# Gate steps of a 4 nm germanium dot

Dear colleague,

The gate steps of your dot need not be equally spaced, even if its capacitances are constant. Two electrons of opposite spin can share an orbital level, so the level spacing enters a gate interval when the next electron has to open a new level. The following problem separates the two kinds of interval and gives their values at zero temperature and at 300 K.

## Problem

A germanium dot of diameter 4 nm lies in an oxide between a gate and a channel. Its two lowest orbital levels for added electrons are separated by $\delta=$ 100 meV. The dot is treated as a model with these data:

- gate–dot capacitance $C_g=$ 3 × 10⁻¹⁹ F (assumed);
- channel–dot capacitance $C_{ch}=$ 8 × 10⁻¹⁹ F (assumed);
- relative permittivity of the oxide $\kappa=$ 3.9 (assumed);
- temperature $T=$ 300 K for the last part.

The model has two orbital levels, each of which holds two electrons of opposite spin. There is no magnetic field. The interaction between added electrons is contained in the constant capacitances, and the levels do not shift as the dot fills. The channel is an equipotential reservoir of electrons with a fixed electrochemical potential, and the dot exchanges electrons with it until equilibrium is reached.

1. Derive the gate interval between successive charging steps in the zero-temperature limit.
2. Evaluate the three intervals between the first four steps.
3. Check that the assumed capacitances are compatible with the diameter of the dot.
4. Find the intervals at 300 K.

## Solution

### 1. The interval between steps

Let $q>0$ be the elementary charge, $V$ the gate voltage relative to the channel, and $\varphi$ the electrostatic potential of the dot relative to the channel. Without fixed charges and work-function differences, the charge on the dot is

$$
Q=C_g(\varphi-V)+C_{ch}\varphi .
$$

With $C_{tot}=C_g+C_{ch}$, solving for the potential gives

$$
\varphi=\frac{Q+C_gV}{C_{tot}}+\varphi_0 .
$$

The constant $\varphi_0$ has been added here to represent the fixed charges and work-function differences. It depends on neither $Q$ nor $V$.

Moving a charge $dQ$ from the channel to the dot at fixed $V$ costs the work $\varphi\,dQ$. For $N$ added electrons the final charge is $Q=-Nq$, and the total electrostatic work is

$$
\int_0^{-Nq}\varphi\,dQ=\frac{N^2q^2}{2C_{tot}}-Nq\left(\frac{C_gV}{C_{tot}}+\varphi_0\right).
$$

Let $\varepsilon_k$ be the energy of the state taken by the $k$th electron. It is measured from the electrochemical potential of the channel, at $\varphi=0$. The states are counted with spin and in order of rising energy, so that $\varepsilon_1=\varepsilon_2$ and $\varepsilon_3=\varepsilon_4=\varepsilon_1+\delta$. The lowest energy with $N$ electrons on the dot, with the exchange with reservoir and gate source included, is then

$$
\Omega_N(V)=\sum_{k=1}^{N}\varepsilon_k+\frac{N^2q^2}{2C_{tot}}-Nq\left(\frac{C_gV}{C_{tot}}+\varphi_0\right).
$$

In the zero-temperature limit the dot takes the $N$ with the lowest $\Omega_N$. Electron $N$ enters at the voltage $V_N$ where $\Omega_N=\Omega_{N-1}$:

$$
\varepsilon_N+\left(N-\tfrac12\right)\frac{q^2}{C_{tot}}-q\left(\frac{C_gV_N}{C_{tot}}+\varphi_0\right)=0 .
$$

These crossings are the actual steps, because the second difference

$$
\Omega_{N+1}-2\Omega_N+\Omega_{N-1}=\varepsilon_{N+1}-\varepsilon_N+\frac{q^2}{C_{tot}}
$$

is positive. The voltages $V_N$ therefore rise with $N$, and the electrons enter one at a time.

Now write the crossing condition for $N+1$ and subtract the one for $N$. The constant $\varphi_0$ cancels:

$$
\varepsilon_{N+1}-\varepsilon_N+\frac{q^2}{C_{tot}}=q\,\frac{C_g}{C_{tot}}\,(V_{N+1}-V_N).
$$

Division by $qC_g/C_{tot}$ gives the result:

$$
\boxed{\;V_{N+1}-V_N=\frac{q}{C_g}+\frac{C_{tot}}{C_g}\,\frac{\varepsilon_{N+1}-\varepsilon_N}{q}\;}
$$

The energy difference belongs to two successive electrons. It is zero when the second one completes a spin pair, and it equals $\delta$ when the second one opens the upper level.

The two terms also follow from the potential of the dot. At each step, the mean of $\varphi$ just before and just after the electron enters is $\varepsilon_N/q$. If the next electron has the same level energy, this mean must return to its former value. The gate then has to compensate one electron charge, $C_g\,\Delta V=q$. If the next level is higher by $\delta$, the mean potential must also rise by $\delta/q$. Since the gate moves the dot potential by the fraction $C_g/C_{tot}$ of its own change, this takes a further gate voltage $(C_{tot}/C_g)\,\delta/q$.

### 2. The three intervals in the zero-temperature limit

The total capacitance is

$C_{tot}=$ 3 × 10⁻¹⁹ F + 8 × 10⁻¹⁹ F = 1.10 × 10⁻¹⁸ F,

and the fraction of a gate-voltage change that reaches the dot is $C_g/C_{tot}=$ 0.273.

The charging term is

$q/C_g$ = (1.602 × 10⁻¹⁹ C)/(3 × 10⁻¹⁹ F) = 0.534 V.

The level term is the voltage $\delta/q=$ 0.100 V divided by the fraction above:

$(C_{tot}/C_g)\,\delta/q$ = (0.100 V)/0.273 = 0.367 V.

The second electron joins the first in the lower level, so

$V_2-V_1=$ 0.534 V.

The third electron opens the upper level, so

$V_3-V_2=$ 0.534 V + 0.367 V = 0.901 V.

The fourth electron completes the upper pair, so $V_4-V_3$ equals $V_2-V_1$. The sequence is short, long, short.

On the energy scale of the dot, the short interval corresponds to $q^2/C_{tot}=$ 146 meV. The long one corresponds to $q^2/C_{tot}+\delta=$ 246 meV. The ratio of these energies is the ratio of the gate intervals, because both are divided by the same $qC_g/C_{tot}$.

For the analysis of a measured sequence in this limit, the short interval gives $C_g=q/(V_2-V_1)$. The difference between the long and the short interval gives the product $C_{tot}\,\delta$ once $C_g$ is known. Separating $C_{tot}$ from $\delta$ requires one of them from another source.

### 3. The capacitances and the diameter

Take the dot as an equipotential sphere of radius $a$, half the diameter. Let the oxide fill the space between the gate and the channel, which are modelled as wide parallel conducting planes. By Dirichlet's principle,

$$
C_{tot}=\min_f\int\kappa\varepsilon_0|\nabla f|^2\,d^3r ,
$$

where $f=1$ on the dot and $f=0$ on both planes. Each such $f$ can be continued by zero beyond the planes. It is then also a trial function for the same sphere in unbounded oxide, where $f$ needs to vanish at infinity. The minimum for the unbounded problem can therefore not exceed $C_{tot}$.

The isolated sphere with charge $Q$ has the potential

$$
\int_a^\infty\frac{Q}{4\pi\kappa\varepsilon_0r^2}\,dr=\frac{Q}{4\pi\kappa\varepsilon_0a},
$$

so its capacitance is $4\pi\kappa\varepsilon_0a$, and

$$
C_{tot}\ge4\pi\kappa\varepsilon_0a .
$$

For $a=$ 2 nm the right-hand side is 8.68 × 10⁻¹⁹ F. The assumed total of 1.10 × 10⁻¹⁸ F satisfies the bound. A smaller total than the bound would contradict the stated diameter and permittivity.

### 4. The intervals at 300 K

At a finite temperature the number of electrons fluctuates. Define the step $V_N$ as the gate voltage at which $N-1$ and $N$ electrons are equally probable. In equilibrium with the channel, the probability of $N$ electrons is

$$
P_N\propto Z_N\exp\left\{-\frac{1}{k_BT}\left[N\varepsilon_1+\frac{N^2q^2}{2C_{tot}}-Nq\left(\frac{C_gV}{C_{tot}}+\varphi_0\right)\right]\right\}.
$$

Here $Z_N$ sums the Boltzmann factors of all ways to place $N$ electrons in the two levels, with level energies measured from $\varepsilon_1$. With $x=e^{-\delta/k_BT}$, counting the four spin states gives

$$
Z_0=1,\quad Z_1=2(1+x),\quad Z_2=1+4x+x^2,\quad Z_3=2x(1+x),\quad Z_4=x^2 .
$$

Setting $P_N=P_{N-1}$, and subtracting this condition from the one for $N+1$, leads to

$$
V_{N+1}-V_N=\frac{q}{C_g}+\frac{C_{tot}}{C_g}\,\frac{k_BT}{q}\,\ln\frac{Z_N^2}{Z_{N-1}Z_{N+1}} .
$$

The thermal term takes the place of the energy difference in the boxed formula. As $T\to0$, $x$ vanishes. For $N=1$ the term $k_BT\ln4$ then goes to zero, and for $N=2$ the term $\delta-k_BT\ln4$ goes to $\delta$. The zero-temperature intervals are recovered.

At 300 K, $k_BT=$ 25.9 meV and $x=$ 0.0209. The effective energy differences are

- for $N=1$: $k_BT\ln(Z_1^2/Z_0Z_2)=$ 34.8 meV;
- for $N=2$: $k_BT\ln(Z_2^2/Z_1Z_3)=$ 67.3 meV.

For $N=3$ the ratio $Z_3^2/(Z_2Z_4)$ equals $Z_1^2/(Z_0Z_2)$, so the third interval again equals the first. Dividing the energies by $qC_g/C_{tot}$ and adding $q/C_g$ gives the last column:

| Interval | Electron that enters | $T\to0$ | 300 K |
|---|---|---:|---:|
| $V_2-V_1$ | second, completes lower pair | 0.534 V | 0.662 V |
| $V_3-V_2$ | third, opens upper level | 0.901 V | 0.781 V |
| $V_4-V_3$ | fourth, completes upper pair | 0.534 V | 0.662 V |

At 300 K the short intervals are wider and the long one is narrower than in the zero-temperature limit. The cause is the number of available states: one electron can occupy the lower level in two spin states, while an empty or filled lower level has one. This favours the singly occupied dot, which moves the first step down and the second step up in gate voltage. The same weighting favours three electrons over two and over four, which moves the third step down and the fourth up.

The gate interval $V_{N+1}-V_N$ is plotted against temperature for $\delta=$ 100 meV, $C_g=$ 3 × 10⁻¹⁹ F and $C_{ch}=$ 8 × 10⁻¹⁹ F. As the temperature rises, the long interval shrinks and the two equal short ones grow, so the contrast between them fades steadily over the range shown.

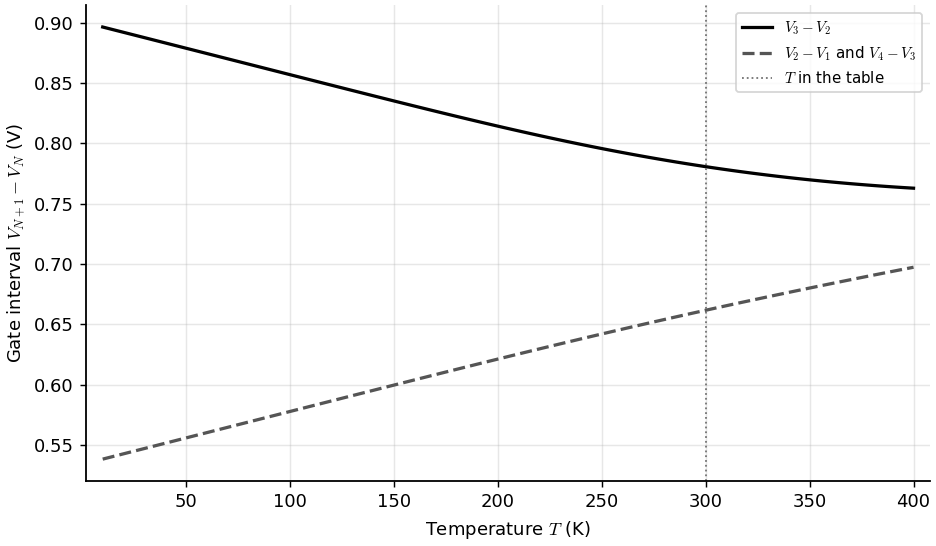

At 300 K the difference between the long and the short interval is 0.119 V, compared with 0.367 V in the zero-temperature limit. If you inserted the 300 K difference into the zero-temperature formula with the model's capacitances, you would infer a level spacing of 32.4 meV instead of 100 meV. The formula with $Z_N$ removes this error within the model.